\section*{Local moments in the rectangular $d$ band: limits and scaling}

\subsection*{Premises}

Each site of a lattice carries five equivalent orthonormal $d$ orbitals and $N$ electrons, $0<N<10$. Hopping is independent of spin. The nonmagnetic band is a rectangle of width $W$ centred on $E=0$, with density $5/W$ per site and spin and variance $W^2/12$. The moment of a site is $m=N_\uparrow-N_\downarrow$, in Bohr magnetons. Exchange is treated in collinear mean-field theory with the energy $-Im^2/4$ per site, $I>0$, so the majority and minority levels of a site lie at $-\Delta/2$ and $+\Delta/2$, with $\Delta=Im$. The temperature $T$ enters through the Fermi function $f(E)$, at fixed $N$, $W$ and $I$.

In the ferromagnet all sites have the same moment. In the local-moment state half of the sites have $+m$ and half have $-m$, in an ordered (antiferromagnetic) or a random (disordered) pattern. We write
\begin{equation}
\nu=\frac{N}{10},\qquad p=\min(N,10-N),\qquad g=\frac{3}{10}N(10-N).
\end{equation}

\subsection*{Question 1. Which dimensionless variables govern the problem?}

\textbf{Solution.} The model contains three energies, $W$, $I$ and $k_BT$, and the pure number $N$. The moment is a pure number, so it is a function of $N$ and of two ratios,
\begin{equation}
u=\frac{I}{W},\qquad t=\frac{k_BT}{W}.
\end{equation}
Every energy is $W$ times a function of $N$, $u$ and $t$. A threshold at $T=0$ is therefore a curve $u(N)$, and a transition temperature has the form $k_BT=W\,t(N,u)$. Multiplying all three energies by one factor leaves the moment unchanged.

\subsection*{Question 2. Derive the equation for the local moment and its range.}

\textbf{Solution.} An electron of spin up sees the level $-\Delta/2$ on the sites with $+m$ and the level $+\Delta/2$ on the others. It moves in an AB alloy with level splitting $\Delta$. For spin down, A and B are interchanged.

The mean energy of a local density of states is the level of that site. Its variance is the sum of the squared hopping integrals per orbital, $W^2/12$, which contains no level of a neighbour. These two quantities are thus the same for the ordered and the random pattern. Averaged over A and B, the second moment about $E=0$ is $W^2/12+\Delta^2/4$.

We close the problem with a premise on the shapes: the averaged density is a rectangle of width $B$, and each local density is linear in $E$ across that rectangle. Equating $B^2/12$ to the averaged second moment, and fixing the slopes by the means $\mp\Delta/2$, gives the majority ($+$) and minority ($-$) densities
\begin{equation}\label{eq:rho}
\rho_\pm(E)=\frac{5}{B}\left(1\mp\frac{6\Delta E}{B^2}\right),\qquad |E|\le\frac{B}{2},\qquad B=\sqrt{W^2+3\Delta^2}.
\end{equation}
Their sum is $10/B$ on each site, so all sites hold $N$ electrons. Their difference is proportional to $E$, which ties the moment to the band energy $U$:
\begin{equation}\label{eq:mU}
m=\int(\rho_+-\rho_-)f\,dE=-\frac{6\Delta}{B^2}\,U,\qquad U=\frac{10}{B}\int_{-B/2}^{B/2}Ef\,dE .
\end{equation}
At $T=0$ the Fermi level is $B(N-5)/10$ and $U=-BN(10-N)/20=-gB/6$. Hence $m=g\Delta/B$, and with $\Delta=Im$,
\begin{equation}\label{eq:self}
m=\frac{3}{10}N(10-N)\,\frac{Im}{\sqrt{W^2+3I^2m^2}} .
\end{equation}
The densities \eqref{eq:rho} are non-negative at the band edges if $3\Delta\le B$. The range of the closure is therefore
\begin{equation}\label{eq:range}
\Delta\le W/\sqrt6 .
\end{equation}

\subsection*{Question 3. Find the criterion and the regimes of the coupling at $T=0$.}

\textbf{Solution.} For $m\ne0$, Eq.~\eqref{eq:self} requires $B=gI$. Since $B>W$, a local moment exists if and only if
\begin{equation}\label{eq:crit}
\frac{I}{W}>u_A=\frac1g=\frac{10}{3N(10-N)} .
\end{equation}
In terms of the reduced coupling $x=gu$, the ratio $m/g$ follows one curve for all fillings:
\begin{equation}\label{eq:m}
m=\frac{g}{\sqrt3}\sqrt{1-\frac{1}{x^2}} .
\end{equation}
Because $B=xW$, condition \eqref{eq:range} becomes $x\le\sqrt{3/2}$, or $m\le g/3$.

The band energy counts the exchange energy twice, so $Im^2/4$ is added to it. Relative to the nonmagnetic state the energy per site is
\begin{equation}\label{eq:EA}
E_A=-\frac{g}{6}(B-W)+\frac{\Delta^2}{4I}=-\frac{gW}{12}\,\frac{(x-1)^2}{x},
\end{equation}
where $B=gI$ and $\Delta^2=(g^2I^2-W^2)/3$ have been inserted. The moment lowers the energy as soon as it exists.

\emph{Weak coupling, $x<1$.} For small splitting,
\begin{equation}\label{eq:small}
m=\frac{g\Delta}{W}\left(1-\frac{3\Delta^2}{2W^2}+\dots\right).
\end{equation}
Apply a small external splitting $\Delta_0$ with the sign pattern of the moments, so that $\Delta=\Delta_0+Im$. The linear response is
\begin{equation}\label{eq:chi}
\frac{m}{\Delta_0}=\frac{g}{W}\,\frac{1}{1-x}=\frac{g}{W}(1+x+\dots).
\end{equation}
It diverges at the threshold \eqref{eq:crit}.

\emph{Just above threshold, $x=1+\delta$ with $0<\delta\ll1$.} Here $1-x^{-2}=2\delta-3\delta^2+\dots$, so
\begin{equation}
m=g\sqrt{\frac{2\delta}{3}}\left(1-\frac{3\delta}{4}+\dots\right),\qquad E_A=-\frac{gW}{12}\,\delta^2(1-\delta+\dots).
\end{equation}
The moment grows continuously, with exponent $1/2$.

\emph{Strong coupling, $x\gg1$.} Continued beyond its range, the relation $m=g\Delta/B$ gives
\begin{equation}
m=\frac{g}{\sqrt3}\left(1-\frac{W^2}{6\Delta^2}+\dots\right)=\frac{g}{\sqrt3}\left(1-\frac{1}{2x^2}+\dots\right).
\end{equation}
This plateau meets the linear term of Eq.~\eqref{eq:small} at $\Delta=W/\sqrt3$, outside the range \eqref{eq:range}. At $W=0$, however, five states lie at each of the levels $\mp\Delta/2$, and filling them gives $m=p$. The plateau $g/\sqrt3$ exceeds this Pauli limit when $|N-5|>10/\sqrt3-5$, and at $N=5$ it is 4.33 instead of 5. The strong-coupling limit must therefore be taken from the hopping Hamiltonian itself.

Take $N=5$ and $\Delta\gg W$, so that the lower group of states is full and the upper group empty. A hopping integral $h$ between sites of opposite moment mixes the groups with amplitude $h/\Delta$. Let $c$ be the mean fraction of the hopping variance that joins such sites. Each majority orbital loses the weight $cW^2/(12\Delta^2)$ and each minority orbital gains as much. With $\Delta\simeq5I$ the mean size of the moment is
\begin{equation}
m\simeq5\left(1-\frac{cW^2}{6\Delta^2}\right)\simeq5\left(1-\frac{c}{150\,u^2}\right).
\end{equation}
Here $c=1$ if all neighbours are opposite and $c=1/2$ for the random pattern, so the two patterns differ in the leading correction.

\subsection*{Question 4. Find the regimes of the filling and the crossover to ferromagnetism.}

\textbf{Solution.} In the ferromagnet each spin band is a rigidly shifted rectangle of width $W$. Moving $m/2$ electrons from one spin to the other raises each by $mW/10$ on average, so
\begin{equation}\label{eq:EF}
E_{FM}=\frac{m^2}{20}(W-5I),\qquad m\le p .
\end{equation}
The ferromagnetic threshold is $u_F=1/5$ at every filling, and above it the minimum lies at saturation, $m=p$.

The threshold \eqref{eq:crit} is symmetric under $N\to10-N$. Near half filling and near an empty or full band it behaves as
\begin{equation}\label{eq:fill}
u_A=\frac{2}{15}\left[1+\frac{(N-5)^2}{25}+\dots\right],\qquad u_A=\frac{1}{3p}\left[1+\frac{p}{10}+\dots\right],
\end{equation}
respectively. Its minimum, $2/15$, lies below $u_F$, whereas it diverges as $p\to0$. The ratio of the thresholds is $u_A/u_F=5/g$. Local moments thus appear at weaker coupling than ferromagnetism when $g>5$, that is,
\begin{equation}\label{eq:cross}
N(10-N)>\frac{50}{3}\quad\Longleftrightarrow\quad|N-5|<\frac{5}{\sqrt3}.
\end{equation}
The crossovers lie at $N=2.11$ and $N=7.89$. Outside these fillings there is a window $1/5<u<1/g$ in which the ferromagnet exists and the local-moment state does not.

Inequality \eqref{eq:cross} orders the thresholds; the energies are ordered by Eqs.~\eqref{eq:EA} and \eqref{eq:EF}. At $g=5$ their ratio is $E_A/E_{FM}=5(5u-1)/(3p^2u)$. It vanishes as $u\to1/5$, so just above the common threshold the ferromagnet lies lower.

\subsection*{Question 5. Find the regimes of the temperature.}

\textbf{Solution for the local moments.} Equation \eqref{eq:mU} reads $m=G\Delta/B$ with $G=-6U/B$. At fixed $N$ and $B$ the band energy is least when the lowest states are filled, so $G\le g$. A nonzero moment requires $GI=B>W$. Hence
\begin{equation}\label{eq:none}
x\le1\quad\Longrightarrow\quad m=0\ \text{in the local-moment state at every }T .
\end{equation}
The nonmagnetic state becomes unstable to local moments where $uG=1$, with $G$ taken at $B=W$. This condition concerns $\Delta\to0$ and so respects the range \eqref{eq:range}.

The nearer band edge lies $pW/10$ from the Fermi level. For $t\ll p/10$ the Sommerfeld expansion adds $(\pi^2/6)(10/W)(k_BT)^2$ to $U$, which gives
\begin{equation}\label{eq:somm}
G\simeq g-10\pi^2t^2,\qquad u_A(t)\simeq\frac1g\left(1+\frac{10\pi^2t^2}{g}\right).
\end{equation}

For $t\gg1$, expand $f$ to third order in $E/k_BT$. Put $q=\nu(1-\nu)=g/30$ and let $\mu$ be the chemical potential. At $f=\nu$ the first three derivatives of $f$ with respect to $\mu/k_BT$ are $q$, $q(1-2\nu)$ and $q(1-6q)$. Keeping $N$ fixed shifts $\mu/k_BT$ by $-(1-2\nu)/(24t^2)$. The band averages of $E^2$ and $E^4$ are $W^2/12$ and $W^4/80$, and $(1-2\nu)^2=1-4q$, so
\begin{equation}
G\simeq\frac{5q}{t}\left(1-\frac{1-4q}{24t^2}+\frac{1-6q}{40t^2}\right)=\frac{5q}{t}\left(1-\frac{1-q}{60t^2}\right).
\end{equation}
For $gu\gg1$ the condition $uG=1$ then places the instability at
\begin{equation}\label{eq:tA}
t_A\simeq\frac{gu}{6}-\frac{30-g}{300\,gu}.
\end{equation}
The crossovers between these regimes lie at $t\sim p/10$, where the thermal window reaches the nearer edge, and at $t\sim1$, where it covers the band.

\textbf{Solution for the ferromagnet.} Let $\zeta$ be the chemical potential measured from the bottom of one spin band with fractional filling $\nu$. Integrating $f$ over the rectangle gives $\nu=t\ln[(1+e^{\zeta/k_BT})/(1+e^{(\zeta-W)/k_BT})]$, whose inverse is
\begin{equation}\label{eq:zeta}
\frac{\zeta(\nu)}{W}=\nu+t\ln\frac{1-e^{-\nu/t}}{1-e^{-(1-\nu)/t}} .
\end{equation}
The two spins share one chemical potential if $\zeta(\nu+m/10)-\zeta(\nu-m/10)=Im$. The limit $m\to0$ gives $\zeta'(\nu)=5I$, which fixes the reduced Curie temperature $t_C$:
\begin{equation}\label{eq:curie}
5u=1+\frac{1}{e^{\nu/t_C}-1}+\frac{1}{e^{(1-\nu)/t_C}-1}.
\end{equation}
The right side rises monotonically from 1 with temperature, so there is one root for each $u>1/5$. Moreover $\zeta'$ is convex in $\nu$, so the difference of the two values of $\zeta$ is at least $m\zeta'(\nu)/5$. Above $t_C$ this exceeds $Im$, and no ferromagnetic solution remains.

For $N\ne5$ the term of the farther edge in Eq.~\eqref{eq:curie} is at most $e^{-(5-p)/(5t_C)}$ times that of the nearer edge. Dropping it when this factor is small gives the first form below. For $t_C\gg1$, the series $1/(e^z-1)=1/z-1/2+z/12-\dots$ gives the second:
\begin{equation}\label{eq:tC}
t_C\simeq\frac{p}{10\ln[5u/(5u-1)]},\qquad t_C\simeq\frac{gu}{6}-\frac{1}{60u}.
\end{equation}
At strong coupling both instabilities thus tend to $k_BT=gI/6$, independent of $W$. By Eq.~\eqref{eq:tA} their separation is
\begin{equation}
t_A-t_C\simeq\frac{g-5}{50\,gu}.
\end{equation}
It changes sign at $g=5$, the same crossover as in Eq.~\eqref{eq:cross}.

\subsection*{Question 6. Apply the model to nickel.}

\textbf{Solution.} The compiled values are a spin moment of 0.570 Bohr magnetons per atom (Ekholm 2018) and a Curie temperature $T_C=627.5$ K (Pajda 2001). We model nickel as a saturated ferromagnet with a more than half-filled band. The moment then equals the number of holes, so $p=0.570$ and $N=9.43$. We take an assumed band width $W=4$ eV and fix $I$ by requiring Eq.~\eqref{eq:curie} to reproduce $T_C$. The following results belong to this model.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
Filling factor $g$ & 1.61 \\
Reduced Curie temperature $t_C$ & 0.0135 \\
Coupling $u$ from Eq.~\eqref{eq:curie} & 0.203 \\
Exchange parameter $I$ & 0.812 eV \\
Ferromagnetic splitting $Ip$ at $T=0$ & 0.463 eV \\
Local-moment threshold $u_A$ & 0.620 \\
Second form of Eq.~\eqref{eq:fill} for $u_A$ & 0.618 \\
Reduced coupling $x$ & 0.327 \\
Enhancement $1/(1-x)$ in Eq.~\eqref{eq:chi} & 1.49 \\
\end{tabular}
\end{center}

The filling lies above the crossover $N=7.89$, and the coupling lies in the window $1/5<u<1/g$. The ground state is a saturated ferromagnet, consistent with the premise used to fix $N$. Above $T_C$ the ferromagnetic solution is absent, and since $x<1$, Eq.~\eqref{eq:none} excludes antiferromagnetic and disordered moments. The local moments of the model therefore collapse at the Curie point.

Which threshold does a growing coupling reach first at a given filling, and where does nickel lie? The figure shows the $T=0$ thresholds $u_A=1/g$ and $u_F=1/5$ against $N$: the local-moment threshold is the lower one only between the crossovers at $N=2.11$ and $N=7.89$, and it rises steeply toward an empty or full band. The nickel model with $W=4$ eV, at $N=9.43$ and $u=0.203$, lies just above the ferromagnetic threshold and far below its local-moment threshold $u_A=0.620$.

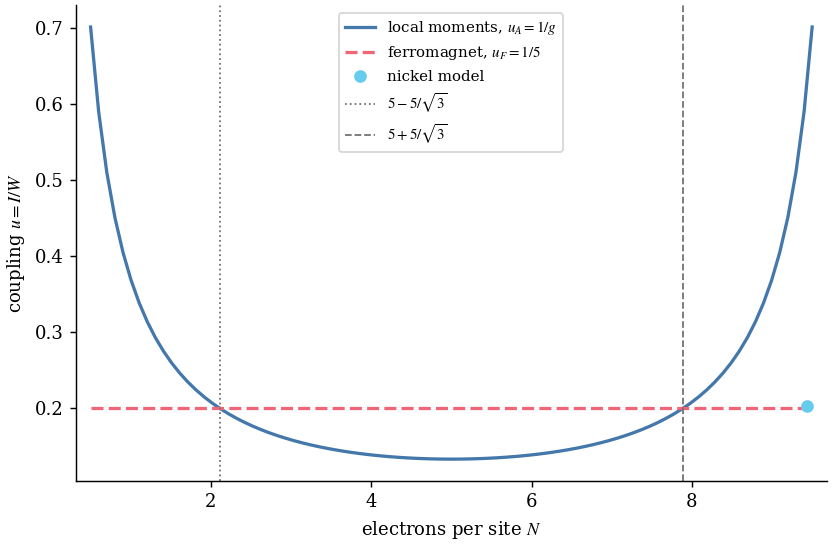

The thermal energy $k_BT_C=54.1$ meV is below the edge distance $pW/10=228$ meV. Equation \eqref{eq:somm} gives $G=1.594$ at $T_C$, and numerical integration of Eq.~\eqref{eq:mU} gives 1.595. With the latter, heating to $T_C$ raises the local-moment threshold from 0.620 to 0.627.

To reach the threshold \eqref{eq:crit} by changing one parameter, $I$ would have to rise to 2.48 eV, or $W$ fall to 1.31 eV, or $N$ fall to 7.93. If $W\propto R^{-s}$ for an interatomic distance $R$, with an assumed exponent $s=5$ and fixed $I$, the required narrowing corresponds to a linear dilation $x^{-1/s}-1$ of 25.0\%.

Finally, let the assumed width vary while $I$ is refitted to $T_C$. By Eq.~\eqref{eq:curie}, $u$ decreases monotonically as $W$ increases, and it equals $1/g$ at $W=0.370$ eV. The collapse of the moments in the model therefore holds for every assumed width above this value.